\section*{Damping of chip self-alignment in the viscous limit}

A rigid chip of mass $m$ is joined to a fixed substrate by $N$ identical joints of molten solder. Each joint spans the gap between two rigid, parallel circular pads of radius $a$, one at $z=0$ on the substrate and one at $z=h$ on the chip. The lateral offset of the chip from its aligned position is $x$, and a dot denotes a time derivative. The premises are as follows.

\begin{enumerate}
\item The chip translates along $x$ without rotating. A vertical constraint that exerts no lateral force holds the gap at $h$.
\item The solder is an incompressible Newtonian liquid with constant dynamic viscosity $\mu$, surface tension $\gamma$ and density $\rho$. Its weight is omitted.
\item The solder is pinned at the pad rims and has volume $\pi a^2h$, so an aligned joint is a cylinder. The joints are short enough to meet Plateau's stability condition, $h<2\pi a$.
\item The offset is small, $|x|\ll h$.
\item The flow is a linear shear and the inertia of the solder is omitted. This defines the viscous limit.
\item No lateral force other than that of the solder acts on the chip.
\end{enumerate}

\subsection*{Problem 1. The shape of a displaced joint}

Let the section of a joint at height $z$ be a circle of radius $a$ centred at $u(z)$, with $u(0)=0$ and $u(h)=x$. Find the $u(z)$ of least free surface, to second order in the slope $u'=du/dz$.

\paragraph{Solution.} Every section has area $\pi a^2$, so each choice of $u$ conserves the volume. The surface consists of the points $\mathbf r=(u+a\cos\varphi,\;a\sin\varphi,\;z)$. Integrating $|\partial_\varphi\mathbf r\times\partial_z\mathbf r|$ gives its area,
\begin{equation}\label{eq:area}
A=a\int_0^h\!\!\int_0^{2\pi}\sqrt{1+u'^2\cos^2\varphi}\;d\varphi\,dz
\simeq 2\pi ah+\frac{\pi a}{2}\int_0^h u'^2\,dz .
\end{equation}

\begin{quote}
\emph{Predict the next step.} Does the joint lean along a straight line, or does it bend into an S?
\end{quote}

Write $u=xz/h+w(z)$, with $w=0$ at both pads. The cross term integrates to zero, leaving
\begin{equation}
\int_0^h u'^2\,dz=\frac{x^2}{h}+\int_0^h w'^2\,dz .
\end{equation}
The minimum is at $w=0$: the joint is a straight, leaning cylinder of slope $s=x/h$. Cut perpendicular to its axis, it is an ellipse with semi-axes $a$ and $a/\sqrt{1+s^2}$. Its curvature therefore stays uniform to first order in $s$, as the Young--Laplace law requires of a liquid at uniform pressure.

\subsection*{Problem 2. The restoring force}

Find the lateral stiffness $k$ of one joint, and the leading nonlinear correction to its force when the horizontal sections are held circular.

\paragraph{Solution.} Put $u'=s$ in Eq.~\eqref{eq:area} and expand the root to fourth order. Over one turn, $\cos^2\varphi$ integrates to $\pi$ and $\cos^4\varphi$ to $3\pi/4$, so
\begin{equation}
A=2\pi ah\left(1+\frac{s^2}{4}-\frac{3s^4}{64}+\dots\right).
\end{equation}

\begin{quote}
\emph{Predict the next step.} The surface energy is $\gamma A$. Is a taller joint stiffer or softer?
\end{quote}

With the sections held circular, the force on the chip is
\begin{equation}\label{eq:k}
F=-\gamma\frac{dA}{dx}=-kx\left(1-\frac{3s^2}{8}+\dots\right),
\qquad k=\frac{\pi\gamma a}{h}.
\end{equation}
A taller joint is softer: its area grows as $h$, but its squared slope at a given offset falls as $1/h^2$. Under premise 4 we keep $F=-kx$, with stored energy $kx^2/2$.

\subsection*{Problem 3. The viscous drag}

Find the power dissipated in one joint when the chip moves at velocity $\dot x$, and from it the drag coefficient $c$.

\paragraph{Solution.} The linear shear flow that sticks to both pads is directed along $x$, with velocity
\begin{equation}
v(z)=\dot x\,\frac{z}{h}.
\end{equation}
It moves each horizontal section rigidly, so it carries one leaning cylinder of Problem 1 into another.

\begin{quote}
\emph{Predict the next step.} The stiffness is proportional to $a$. Which power of $a$ will the drag contain?
\end{quote}

A Newtonian liquid in simple shear dissipates $\mu(\partial_z v)^2$ per unit volume. Multiplying by the volume gives
\begin{equation}\label{eq:c}
P=\mu\left(\frac{\dot x}{h}\right)^2\pi a^2h=c\,\dot x^2,
\qquad c=\frac{\pi\mu a^2}{h}.
\end{equation}
The drag contains $a^2$ because it scales with the cross-section, whereas the stiffness scales with the perimeter. Their ratio $c/k=\mu a/\gamma$ is a time independent of $h$.

\subsection*{Problem 4. The damping ratio}

Find the equation of motion of the chip. Bring it to the form
\begin{equation}\label{eq:standard}
\ddot x+2\zeta\omega_0\dot x+\omega_0^2x=0,
\end{equation}
which defines the natural angular frequency $\omega_0$ and the damping ratio $\zeta$.

\paragraph{Solution.} All joints share the same offset, so their energies and dissipations add: $K=Nk$ and $C=Nc$. The energy balance is
\begin{equation}
\frac{d}{dt}\left(\frac{m\dot x^2}{2}+\frac{Kx^2}{2}\right)=-C\dot x^2 .
\end{equation}
Differentiating and dividing by $\dot x$ gives $m\ddot x+C\dot x+Kx=0$.

\begin{quote}
\emph{Predict the next step.} Four times as many joints give four times the stiffness and four times the drag. What happens to $\zeta$?
\end{quote}

Comparison with Eq.~\eqref{eq:standard} yields
\begin{equation}\label{eq:omega}
\omega_0=\sqrt{\frac{K}{m}}=\sqrt{\frac{\pi N\gamma a}{mh}},
\qquad
\zeta=\frac{C}{2\sqrt{mK}}=\frac{\mu a}{2\gamma}\,\omega_0 .
\end{equation}
Inserting $\omega_0$ into the last expression gives the damping ratio in the viscous limit:
\begin{equation}\label{eq:zeta}
\boxed{\;\zeta=\frac{\mu}{2}\sqrt{\frac{\pi Na^3}{\gamma mh}}\;}
\end{equation}
Four times as many joints double $\zeta$, since the drag enters linearly and the stiffness under a square root.

\subsection*{Problem 5. Oscillation and settling}

The chip is released from rest at $x_0>0$. When does it overshoot the aligned position? For that case, find a time after which $|x|$ stays within a tolerance $\delta<x_0$.

\paragraph{Solution.} A trial solution $e^{pt}$ in Eq.~\eqref{eq:standard} requires
\begin{equation}
p=\omega_0\left(-\zeta\pm\sqrt{\zeta^2-1}\right).
\end{equation}
For $\zeta>1$ the roots are $-\lambda_1$ and $-\lambda_2$ with $0<\lambda_1<\lambda_2$, and
\begin{equation}
x=x_0\,\frac{\lambda_2e^{-\lambda_1t}-\lambda_1e^{-\lambda_2t}}{\lambda_2-\lambda_1}.
\end{equation}
The first term of the numerator exceeds the second for $t\ge0$, so $x$ stays positive. For $\zeta=1$ the solution $x_0(1+\omega_0t)e^{-\omega_0t}$ stays positive too. For $\zeta<1$, with $\omega_d=\omega_0\sqrt{1-\zeta^2}$ and $\tau=1/(\zeta\omega_0)$,
\begin{equation}\label{eq:ring}
x=x_0e^{-t/\tau}\left(\cos\omega_dt+\frac{\zeta}{\sqrt{1-\zeta^2}}\sin\omega_dt\right).
\end{equation}
The chip thus oscillates about its aligned position if and only if $\zeta<1$. Its first turning point, at $t=\pi/\omega_d$, is $x=-rx_0$ with
\begin{equation}\label{eq:over}
r=\exp\left(-\frac{\pi\zeta}{\sqrt{1-\zeta^2}}\right).
\end{equation}

\begin{quote}
\emph{Predict the next step.} Does a larger surface tension shorten the decay time $\tau$?
\end{quote}

It does not, because $\gamma$ cancels in the product $\zeta\omega_0=C/2m$. The bracket in Eq.~\eqref{eq:ring} has amplitude $1/\sqrt{1-\zeta^2}$, so $|x|\le\delta$ for all $t\ge t_\delta$, where
\begin{equation}\label{eq:settle}
t_\delta=\tau\ln\frac{x_0}{\delta\sqrt{1-\zeta^2}},
\qquad
\tau=\frac{2mh}{\pi N\mu a^2}.
\end{equation}

\subsection*{Problem 6. The inertia of the solder}

Consider a laterally unbounded solder layer with no lateral pressure gradient. Its wall at $z=0$ is fixed, and its wall at $z=h$ moves with the real part of the velocity $Ue^{i\omega t}$. Find the leading inertial corrections to the wall stress of linear shear.

\paragraph{Solution.} The Navier--Stokes equation reduces to $\rho\,\partial_tv=\mu\,\partial_z^2v$. The solution that sticks to both walls is
\begin{equation}
v=Ue^{i\omega t}\,\frac{\sinh(qz/h)}{\sinh q},
\qquad q^2=i\beta,
\qquad \beta=\frac{\rho\omega h^2}{\mu}.
\end{equation}
The profile becomes linear as $\beta\to0$.

\begin{quote}
\emph{Predict the next step.} Does the drag change at first order in $\beta$?
\end{quote}

With $q\coth q=1+q^2/3-q^4/45+\dots$, the stress amplitude at the moving wall is
\begin{equation}
\sigma=\frac{\mu U}{h}\,q\coth q
=\frac{\mu U}{h}\left(1+\frac{i\beta}{3}+\frac{\beta^2}{45}+\dots\right).
\end{equation}
The first-order term is in phase with the acceleration $i\omega U$, so it adds mass and no drag. Over the area $N\pi a^2$ the added mass is $\Delta m=N\pi a^2\rho h/3$. The drag changes at second order. At $\omega=\omega_0$ the leading relative corrections for this layer are
\begin{equation}\label{eq:corr}
\frac{\Delta m}{m}=\frac{2\zeta\beta}{3},
\qquad
\frac{\Delta C}{C}=\frac{\beta^2}{45}.
\end{equation}

\subsection*{Problem 7. A thin memory die on copper pillars}

A square memory die stands on copper pillars whose Sn--Ag caps are molten. Treat the pillars as rigid, so that their end faces are the upper pads and $h$ is the thickness of the liquid between pillar and substrate pad. All values in the table are assumed parameters, and the results belong to this model.

\begin{center}
\begin{tabular}{ll}
\hline
Die side $L$ & $10\,\mathrm{mm}$\\
Die thickness $d$ & $50\,\mu\mathrm{m}$\\
Die density $\rho_d$ & $2300\,\mathrm{kg/m^3}$\\
Number of pillars $N$ & $1000$\\
Joint radius $a$ & $10\,\mu\mathrm{m}$\\
Joint height $h$ & $5\,\mu\mathrm{m}$\\
Surface tension $\gamma$ & $0.5\,\mathrm{N/m}$\\
Viscosity $\mu$ & $0.002\,\mathrm{Pa\,s}$\\
Solder density $\rho$ & $7000\,\mathrm{kg/m^3}$\\
\hline
\end{tabular}
\end{center}

(a) Find $\zeta$. (b) Find the overshoot and the settling time for $x_0=1\,\mu\mathrm{m}$ and $\delta=0.1\,\mu\mathrm{m}$. (c) Evaluate the corrections for the circular sections of Problem 2 and for the unbounded layer of Problem 6. (d) Can a change of $N$ or $m$ stop the oscillation while that layer's correction $\beta^2/45$, taken at $\omega_0$, stays below $1/10$?

\paragraph{Solution.} (a) The joints satisfy $h<2\pi a$, and the die has mass $m=\rho_dL^2d=11.5\,\mathrm{mg}$. Equations~\eqref{eq:k} and \eqref{eq:c} give
\begin{equation}
K=3140\,\mathrm{N/m},
\qquad
C=1.26 \times 10^{-4}\,\mathrm{N\,s/m}.
\end{equation}
From Eqs.~\eqref{eq:omega} and \eqref{eq:zeta},
\begin{equation}
\frac{\omega_0}{2\pi}=2.63\,\mathrm{kHz},
\qquad
\zeta=3.31 \times 10^{-4}.
\end{equation}
Since $\zeta<1$, the model die oscillates.

(b) By Eq.~\eqref{eq:over}, the first swing carries it to $99.90\,\%$ of the initial offset on the opposite side. Equation~\eqref{eq:settle} gives $\tau=0.183\,\mathrm{s}$ and $t_\delta=0.421\,\mathrm{s}$, which spans about $1100$ periods.

(c) At release the slope is $s=0.20$, and with the sections held circular the cubic term lowers the restoring force by $3s^2/8=1.5\,\%$. At $\omega_0$ the inertia parameter is $\beta=1.45$. For an area $N\pi a^2$ of the unbounded layer of Problem 6, not for the finite joints, Eq.~\eqref{eq:corr} gives an added mass of $0.032\,\%$ and an added drag of $4.6\,\%$.

\begin{quote}
\emph{Predict the last step.} More pillars or a thinner die raise $\zeta$. What do they do to $\beta$?
\end{quote}

(d) Both $\zeta$ and $\beta$ are proportional to $\omega_0$, so they rise together, in a ratio that contains neither $N$ nor $m$:
\begin{equation}
\frac{\zeta}{\beta}=\frac{\mu^2a}{2\gamma\rho h^2}=2.29 \times 10^{-4}.
\end{equation}
The condition $\beta^2/45<1/10$ means $\beta<3/\sqrt2$, and hence $\zeta<4.85 \times 10^{-4}$. With these joints, the model die oscillates about its aligned position for every pillar count and die mass that meet the condition.

The damping ratio rises only as $\sqrt N$ and is still far below $\zeta=1$ when the correction $\beta^2/45$, which rises as $N$, reaches $1/10$ at about 2200 pillars. Both are plotted against $N$ for the die of mass 11.5 mg and the joints of the table, with $\beta$ taken at $\omega_0$. The full relative added drag of the unbounded layer, $\mathrm{Re}(q\coth q)-1$, follows $\beta^2/45$ closely up to that count and falls below it at larger counts.

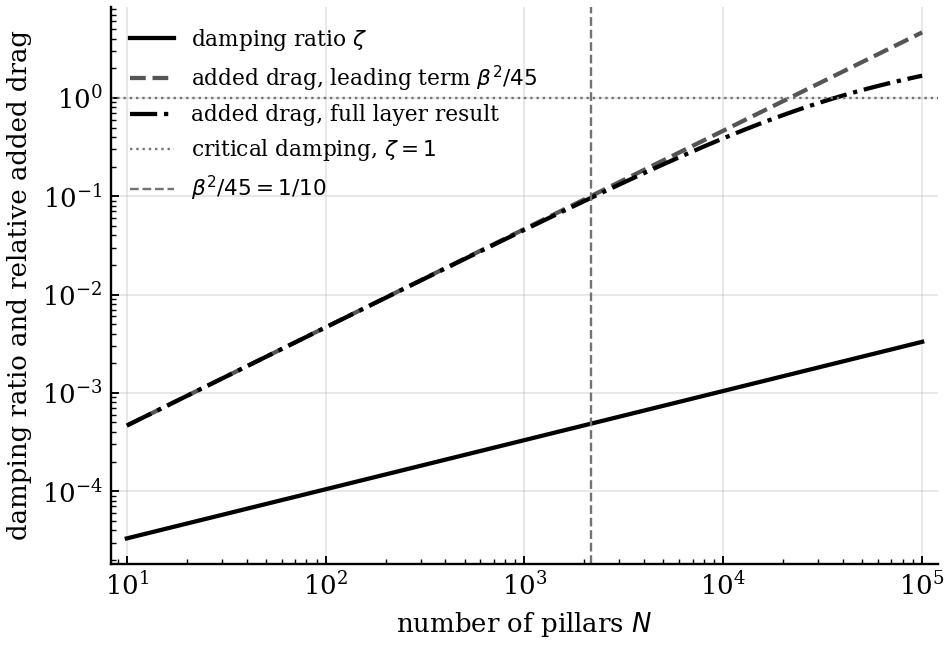

